# Reading a p-wave phase from a scattering pattern

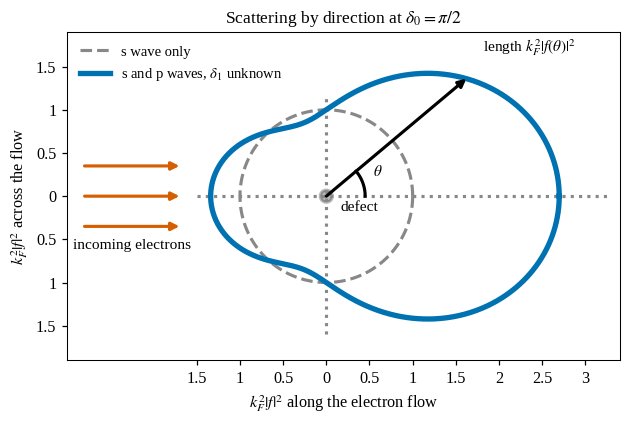

The blue curve is calculated for electrons in a free-electron metal scattering elastically from a spherically symmetric defect. The defect shifts the phase of the outgoing s wave by $\delta_0=\pi/2$, which is resonance, and that of the outgoing p wave by an unknown $\delta_1$. The notes recover $\delta_1$ from the shape.

**1. The black arrow: what a length means**

The distance from the centre to the curve is $k_F^2|f(\theta)|^2$, the intensity scattered at angle $\theta$ in units of $1/k_F^2$. Here $f$ is the scattering amplitude and $k_F$ the Fermi wavevector. The s wave contributes equally in all directions, while the p wave contributes in proportion to $\cos\theta$. Adding the two amplitudes and squaring gives, at $\delta_0=\pi/2$,

$$k_F^2|f|^2 = 1+\sin^2\delta_1\,(9\cos^2\theta+6\cos\theta).$$

The first term in the bracket is the p wave's own intensity, and the second is its interference with the s wave. One unknown number, $\sin^2\delta_1$, scales the whole departure from the dashed circle.

**2. The vertical dotted line: a check on the s wave**

At $\theta=90^\circ$ the p wave has a node, so only the s wave is left, with intensity $\sin^2\delta_0$. The blue curve meets the dashed circle here, as the stated resonance requires. This point says nothing about $\delta_1$, which makes it a clean test of $\delta_0$.

**3. The far right of the blue curve: the measurement**

Straight ahead, $\cos\theta=1$ and the bracket equals 15. Read where the curve cuts the horizontal dotted line, subtract 1 and divide by 15. The result is $\sin^2\delta_1\approx0.11$, hence $|\delta_1|\approx0.34$ rad, or about 20°.

This is the best place to measure, because the unknown is multiplied by its largest factor. A reading error of 0.05 on the axis moves the phase by only about 0.005 rad.

**4. The far left: the same unknown, a smaller lever**

Straight back, interference works against the p wave's own intensity, and the bracket is $9-6=3$. The curve should therefore stand out beyond the circle by one fifth as much as it does on the right. Compare the two distances: this ratio holds for any nonzero p phase shift at s-wave resonance, so it tests the model without first knowing the answer.

The left tip has a second meaning. Averaged over all directions in space, the intensity is $1+3\sin^2\delta_1$, exactly the backward value. The tip's distance from the centre is thus also the total cross-section, in units of the s-only value $4\pi/k_F^2$.

**5. The upper-left crossing: a fixed point**

The curve meets the circle again where $9\cos^2\theta+6\cos\theta=0$ with $\cos\theta\neq0$, so at $\cos\theta=-2/3$, or $\theta\approx132^\circ$. Changing the strength of the p wave makes the lobes grow or shrink but leaves this crossing in place. A d wave would in general move it. The crossing therefore helps to test whether two waves are enough, though it cannot measure the second one.

**6. The shallow dent between the crossings**

Follow the blue curve from the vertical dotted line towards the upper left. It runs inside the dashed circle: adding a scattered wave has reduced the intensity in these directions. The curve comes closest to the centre at $\cos\theta=-1/3$, where the bracket is $-1$. The shortfall from the circle is then $\sin^2\delta_1$ itself, with no division needed. It is a direct reading, but a small one, and so less precise than the forward tip.

**7. The whole outline: why the sign is missing**

The formula contains only $\sin^2\delta_1$, so phases of $+0.34$ and $-0.34$ rad draw the same curve. At resonance the s amplitude is purely imaginary. The p amplitude is proportional to $\sin\delta_1\cos\delta_1+i\sin^2\delta_1$, and only its imaginary part interferes with the s wave. Reversing $\delta_1$ reverses the real part and leaves every intensity unchanged. Away from resonance the s wave generally has a real part too, so reversing $\delta_1$ alone would change the pattern. Reversing both phases together would not: the pattern ties the sign of $\delta_1$ to that of $\delta_0$, which must be known from elsewhere.

**8. The large forward lobe: what it does to resistance**

Electrical resistance depends on lost forward momentum, so each scattered electron counts with weight $1-\cos\theta$. Electrons in the forward lobe count little. The resulting transport cross-section is $1+\sin^2\delta_1$ in the same units as in note 4. Its rise is only one third of the rise in total scattering that the left tip shows.

**9. The grey dot marked "defect": how far the potential reaches**

For $k_F=1.2\times10^{10}\ \mathrm{m^{-1}}$, an attractive square well of radius 0.10 nm, tuned to keep $\delta_0=\pi/2$, gives $\delta_1=+0.34$ rad. Halving the radius and retuning the depth leaves 0.019 rad, and the blue curve would then be almost indistinguishable from the dashed circle. Within this family of wells, the forward bulge measures the reach of the potential. The wider well also scatters weaker higher waves, which the blue curve omits; they lower its transport cross-section by about 1%.